# How many terms of the series should I keep?

**Question:** Two electrons sit 20 nm apart in a thin polarizable channel with $\chi=9$ nm. I need $V/V_\infty$ to within $10^{-3}$, where $V_\infty$ is the repulsion without the channel's polarization. I have three terms of the large-distance series. Should I add the fourth?

**Reply:** That depends on what surrounds the channel. For a thin sheet between two thick media with dielectric constants $\varepsilon_1$ and $\varepsilon_2$, the series is

$$\frac{V}{V_\infty}\approx1-\frac{1}{s^2}+\frac{9}{s^4}-\frac{225}{s^6},\qquad s=\frac r\rho,\quad \rho=\frac{\chi}{\varepsilon_1+\varepsilon_2}.$$

The errors below are measured against the full integral, $\int_0^\infty e^{-t}\,[1+(t/s)^2]^{-1/2}\,dt$.

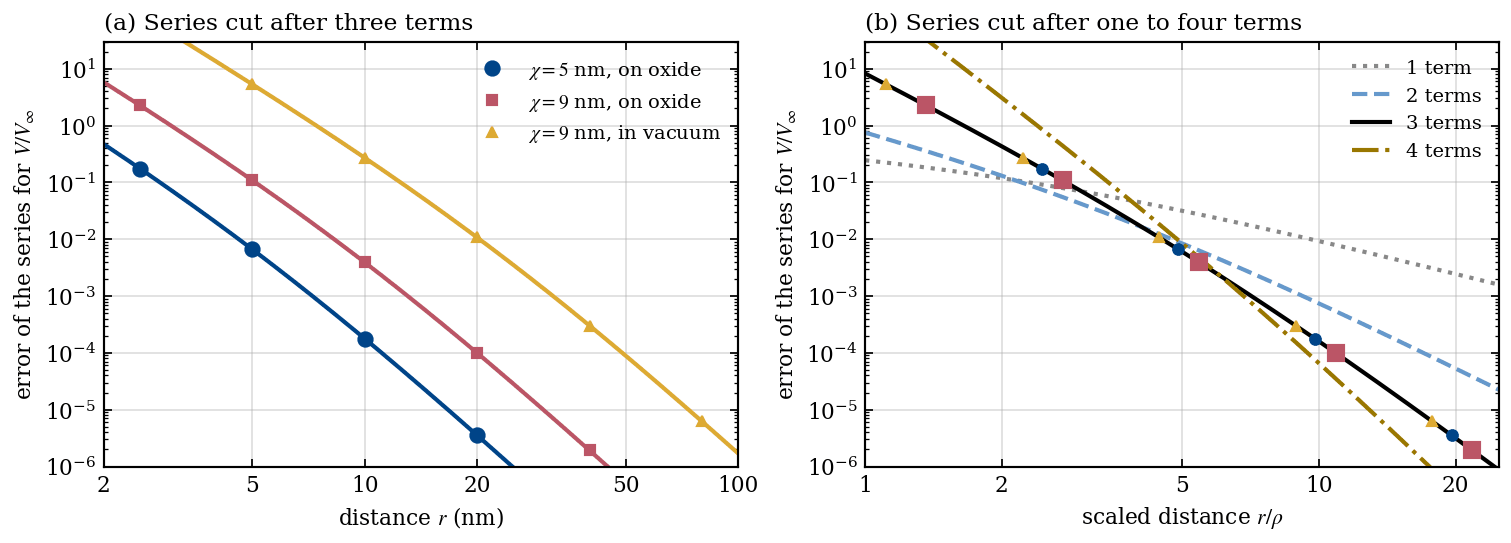

Work in panel (b), where all three systems fall on one black curve. Find your $s$, then go up that vertical line. The lowest curve is the most accurate cut; the first one in the legend that lies below your tolerance is the cheapest.

**In vacuum**, $\rho=4.5$ nm, so $s\approx4.4$. Find the yellow triangle there and compare the black and olive curves. The fourth term has size $225/s^6\approx0.029$, while the error it should repair is only about 0.011. It overshoots, leaving about 0.018 on the other side. None of the four cuts meets your tolerance, so evaluate the integral numerically.

**On oxide** ($\varepsilon_2=3.9$), $\rho\approx1.8$ nm and $s\approx11$. At the salmon square there, the olive curve has changed sides, so the fourth term does help. But do you need it? Check the dashed curve against $10^{-3}$: you can drop a term instead.

The overshoot gives a general test: here, a new term pays only if it is smaller than twice the present error. Where neighbouring cuts cross, it is exactly twice.

The cause is the expansion of the square root in powers of $t/s$, which fails for $t>s$. The factor $e^{-t}$ makes that tail small at large $s$, but higher powers of $t$ give it more weight. So extra terms need extra distance: follow the crossings of 1 with 2, 2 with 3, and 3 with 4 terms, and see how far each step moves you along $s$.